# How much of a catalyst disc etches when the reactant must enter from the rim?

I have a Pt disc of radius 2000 nm lying on Si, with a thin liquid-filled gap between the metal and the semiconductor. The etchant can get into the gap at the rim of the disc and nowhere else. It is consumed at the Si surface by a first-order reaction.

I want the etch rate averaged over the disc, divided by the rate at the rim. I also want to know what happens to this ratio when I heat the bath from 298 K to 343 K, which makes the surface rate constant larger. How do I derive the ratio from the diffusion equation, and does the mean etch rate rise as fast as the rate constant?

---

## Answer

Let $a$ be the disc radius, $h$ the gap height, $D$ the diffusion coefficient of the etchant and $k$ its surface rate constant, a length per time. The ratio is

$$\eta=\frac{2\lambda}{a}\,\frac{I_1(a/\lambda)}{I_0(a/\lambda)},\qquad \lambda=\sqrt{\frac{Dh}{k}},$$

where $I_0$ and $I_1$ are modified Bessel functions of the first kind. If $k$ rises by a larger factor than $D$, then $\lambda$ shrinks, and the reactant is used up closer to the rim. The derivation follows.

### Premises and conventions

Use cylindrical coordinates with $r=0$ on the disc axis, $z=0$ on the Si surface and $z=h$ on the metal.

1. The gap has uniform height $h$ at the instant considered. The liquid is at rest, and the concentration $c(r,z)$ is steady and axially symmetric.
2. The etchant moves by Fickian diffusion with constant $D$, and it does not react inside the liquid.
3. The Si surface consumes an amount $k\,c(r,0)$ per area and time. The metal face neither consumes the etchant nor lets it through.
4. At the rim, $c(a,z)=c_0$ over the whole gap height.
5. The local etch rate is $v(r)=\alpha k\,c(r,0)$, where $\alpha$ is the volume of Si removed per amount of etchant consumed.
6. The gap is thin in the sense $B\equiv kh/D\to0$, taken at a fixed value of $\varphi\equiv a/\lambda$.

The rim rate is $v_{\rm rim}=\alpha kc_0$. The quantity sought is therefore

$$\eta=\frac{1}{\pi a^2v_{\rm rim}}\int_0^a v(r)\,2\pi r\,dr=\frac{2}{a^2}\int_0^a\frac{c(r,0)}{c_0}\,r\,dr. \tag{1}$$

The factor $\alpha$ has cancelled.

### Step 1: Average the diffusion equation over the gap

Premises 1 and 2 give Laplace's equation,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2c}{\partial z^2}=0 .$$

The flux into the Si is directed towards negative $z$, so its size is $+D\,\partial c/\partial z$ at $z=0$. Premise 3 then reads

$$D\frac{\partial c}{\partial z}\bigg|_{z=0}=k\,c(r,0),\qquad \frac{\partial c}{\partial z}\bigg|_{z=h}=0 .$$

Define the mean over the height, $\bar c(r)=h^{-1}\int_0^hc\,dz$. Integrating Laplace's equation from $z=0$ to $z=h$ and multiplying by $D$ gives

$$Dh\,\frac1r\frac{d}{dr}\left(r\frac{d\bar c}{dr}\right)=k\,c(r,0). \tag{2}$$

The left side is the net lateral supply per area, and the right side is the consumption per area.

In the thin-gap limit the surface value $c(r,0)$ may be replaced by $\bar c(r)$. Step 4 proves that this gives the correct limit of $\eta$. Dividing by $Dh$ then yields

$$\frac{d^2\bar c}{dr^2}+\frac1r\frac{d\bar c}{dr}=\frac{\bar c}{\lambda^2},\qquad \lambda^2=\frac{Dh}{k}. \tag{3}$$

### Step 2: Solve for the concentration

With $x=r/\lambda$, equation (3) becomes the modified Bessel equation of order zero,

$$\frac{d^2\bar c}{dx^2}+\frac1x\frac{d\bar c}{dx}-\bar c=0 .$$

Its general solution is $A\,I_0(x)+C\,K_0(x)$. The function $K_0$ diverges logarithmically at $x=0$, whereas the concentration on the axis is finite. Hence $C=0$. The rim condition $\bar c(a)=c_0$ fixes $A$, and

$$\frac{\bar c(r)}{c_0}=\frac{I_0(r/\lambda)}{I_0(a/\lambda)}. \tag{4}$$

Since $I_0(0)=1$, the concentration on the axis is $c_0/I_0(\varphi)$.

### Step 3: Average the rate over the disc

Insert (4) into (1) and substitute $x=r/\lambda$:

$$\eta=\frac{2}{\varphi^2I_0(\varphi)}\int_0^{\varphi}x\,I_0(x)\,dx .$$

The identity $\frac{d}{dx}[x\,I_1(x)]=x\,I_0(x)$ turns the integral into $\varphi I_1(\varphi)$, because $xI_1(x)$ vanishes at $x=0$. Thus

$$\boxed{\;\eta=F(\varphi)\equiv\frac{2I_1(\varphi)}{\varphi I_0(\varphi)},\qquad \varphi=\frac a\lambda=a\sqrt{\frac{k}{Dh}}\;} \tag{5}$$

The supply through the rim gives the same answer. The rim has area $2\pi ah$, and $I_0'=I_1$, so the amount entering per time is

$$2\pi ahD\,\frac{d\bar c}{dr}\bigg|_{r=a}=2\pi ahD\,\frac{c_0}{\lambda}\frac{I_1(\varphi)}{I_0(\varphi)} .$$

In the steady state this equals the total consumption $\pi a^2kc_0\,\eta$. Solving for $\eta$ and using $Dh/k=\lambda^2$ returns (5).

### Step 4: Justify the thin-gap replacement

Now keep the full dependence on $z$. Separated solutions of Laplace's equation that are finite on the axis and have zero slope at the metal are

$$\cos\left[\mu\left(1-\frac zh\right)\right]I_0\left(\frac{\mu r}{h}\right).$$

The condition at the Si surface requires $\mu\tan\mu=B$. This equation has one root $\mu_n$ in each interval $n\pi<\mu<n\pi+\pi/2$, with $n=0,1,2,\dots$

The cosines form the complete orthogonal set of a regular Sturm–Liouville problem. Expanding the constant rim value in them gives

$$\frac{c(r,z)}{c_0}=\sum_{n=0}^{\infty}A_n\cos\left[\mu_n\left(1-\frac zh\right)\right]\frac{I_0(\mu_nr/h)}{I_0(\mu_na/h)},\qquad A_n=\frac{4\sin\mu_n}{2\mu_n+\sin2\mu_n}.$$

At $z=0$ each term carries the weight $w_n=A_n\cos\mu_n$. Eliminating the trigonometric functions with $\tan\mu_n=B/\mu_n$ gives

$$w_n=\frac{2\sin2\mu_n}{2\mu_n+\sin2\mu_n}=\frac{2B}{\mu_n^2+B^2+B}>0 .$$

All terms at $z=0$ are positive, so the series may be integrated term by term. The integral of Step 3 applies to each term, and

$$\eta_{\rm full}=\sum_{n=0}^{\infty}w_n\,F\left(\frac{\mu_na}{h}\right). \tag{6}$$

**The terms with $n\ge1$ vanish.** Comparing the power series of $I_1(x)$ and $\tfrac x2I_0(x)$ term by term shows that $0<F(x)<1$ for $x>0$. Also $\mu_n>n\pi$, so $w_n<2B/(n\pi)^2$. Together these terms contribute less than

$$\sum_{n=1}^{\infty}\frac{2B}{n^2\pi^2}=\frac B3\;\longrightarrow\;0 .$$

**The term with $n=0$ gives (5).** From $\mu_0^2<\mu_0\tan\mu_0=B$ it follows that $\mu_0\to0$. Therefore $\mu_0^2/B=\mu_0/\tan\mu_0\to1$, and

$$w_0=\frac{2}{\mu_0^2/B+B+1}\to1 .$$

Since $\varphi^2=a^2k/(Dh)=B\,a^2/h^2$, the argument of $F$ is $\mu_0a/h=\varphi\,\mu_0/\sqrt B\to\varphi$. Hence $\eta_{\rm full}\to F(\varphi)$, which completes the proof.

### Step 5: Read off the two limits

For small $\varphi$, the power series of the Bessel functions give

$$\eta=1-\frac{\varphi^2}{8}+O(\varphi^4).$$

The whole disc area then etches at a rate that approaches the rim rate.

For large $\varphi$, the asymptotic expansions of $I_0$ and $I_1$ give

$$\frac{I_1(\varphi)}{I_0(\varphi)}=1-\frac1{2\varphi}+O(\varphi^{-2}),\qquad \eta\to\frac{2\lambda}{a}. \tag{7}$$

The total removal rate then tends to $\pi a^2\eta\,v_{\rm rim}\to2\pi a\lambda\,v_{\rm rim}$. This is the rate of a rim strip of width $\lambda$ etching at the full rim rate.

### Step 6: Include the temperature

Assume Arrhenius laws with activation energies $E_k$ for the surface reaction and $E_D$ for diffusion. With reference values $k_1$ and $D_1$ at $T_1$,

$$k=k_1\exp\left[-\frac{E_k}{k_{\rm B}}\left(\frac1T-\frac1{T_1}\right)\right],\qquad D=D_1\exp\left[-\frac{E_D}{k_{\rm B}}\left(\frac1T-\frac1{T_1}\right)\right].$$

Hold $h$, $a$, $c_0$ and $\alpha$ fixed. The mean etch rate is $\bar v=\alpha c_0k\,\eta$, and its apparent activation energy is defined by $E_{\rm app}=k_{\rm B}T^2\,d\ln\bar v/dT$.

Because $\varphi\propto\sqrt{k/D}$, we have $k_{\rm B}T^2\,d\ln\varphi/dT=(E_k-E_D)/2$. The chain rule gives

$$E_{\rm app}=E_k+\frac{s}{2}(E_k-E_D),\qquad s=\frac{d\ln\eta}{d\ln\varphi}. \tag{8}$$

To find $s$, differentiate $\ln\eta=\ln2+\ln I_1-\ln\varphi-\ln I_0$ with $I_0'=I_1$ and $I_1'=I_0-I_1/\varphi$:

$$s=\varphi\frac{I_0(\varphi)}{I_1(\varphi)}-2-\varphi\frac{I_1(\varphi)}{I_0(\varphi)} .$$

The small-$\varphi$ series gives $s\to0$, so $E_{\rm app}\to E_k$. For large $\varphi$, (7) gives

$$s\to\left(\varphi+\frac12\right)-2-\left(\varphi-\frac12\right)=-1,$$

so $E_{\rm app}\to(E_k+E_D)/2$. In that limit the mean rate varies as $\sqrt{kD}$, which also follows from $\bar v\propto k\lambda$.

### Numerical illustration: the Pt disc on Si in a heated bath

Take your disc with $a$ = 2000 nm. The remaining inputs are assumed parameters of a model system:

- gap height $h$ = 5 nm;
- at 298 K, $D_1$ = 10⁻⁹ m²/s and $k_1$ = 2000 nm/s;
- activation energies $E_k$ = 0.6 eV and $E_D$ = 0.2 eV.

The Arrhenius laws, (4) and (5) then give:

| Quantity | at 298 K | at 343 K |
|---|---|---|
| $k$ (nm/s) | 2000 | 4.29 × 10⁴ |
| $D$ (m²/s) | 10⁻⁹ | 2.78 × 10⁻⁹ |
| $\lambda$ (nm) | 1580 | 569 |
| $\varphi=a/\lambda$ | 1.26 | 3.51 |
| axis concentration $\bar c(0)/c_0$ | 0.694 | 0.134 |
| $\eta$ | 0.842 | 0.479 |

Heating multiplies the rate constant, and with it the rim rate, by 21.4. The mean etch rate rises by the smaller factor

$$\frac{\bar v(T_2)}{\bar v(T_1)}=\frac{k(T_2)\,\eta(T_2)}{k_1\,\eta(T_1)},$$

which is 12.2. At 343 K, (8) gives an apparent activation energy of 0.443 eV. It lies between $(E_k+E_D)/2$ = 0.400 eV and $E_k$ = 0.6 eV.

The bath temperature $T$ runs from 298 K to 343 K in the plot, which shows $k$ and $\bar v$, each divided by its value at 298 K. The disc radius $a$ = 2000 nm, the gap height $h$ = 5 nm and the other model parameters listed above are held fixed. Both rates rise with temperature, but the mean etch rate falls further and further behind the rate constant.

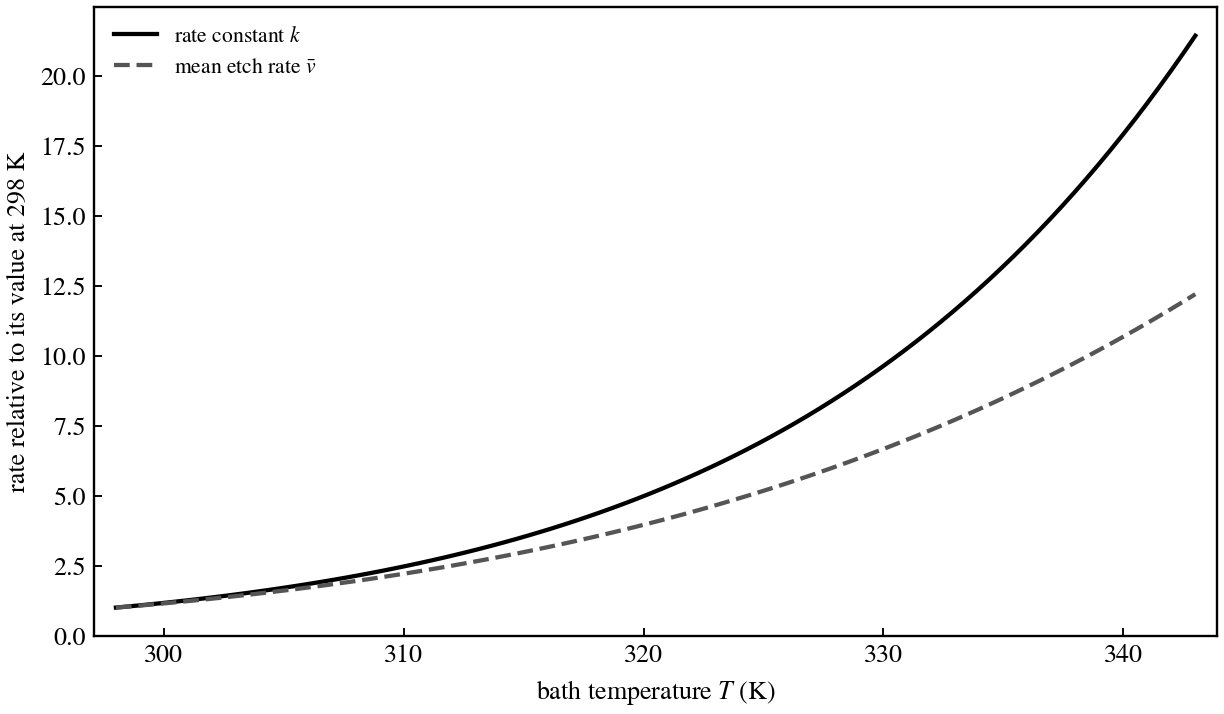

The thin-gap parameter at the higher temperature is $B$ = 7.72 × 10⁻⁵. Evaluating the first term of (6) and bounding the rest by $B/3$ shows that $\eta_{\rm full}$ and the tabulated $\eta$ differ by less than $B$.

So, in this model, the mean etch rate does not rise as fast as the rate constant: at 343 K the disc etches on average at 47.9 % of its rim rate, compared with 84.2 % at 298 K.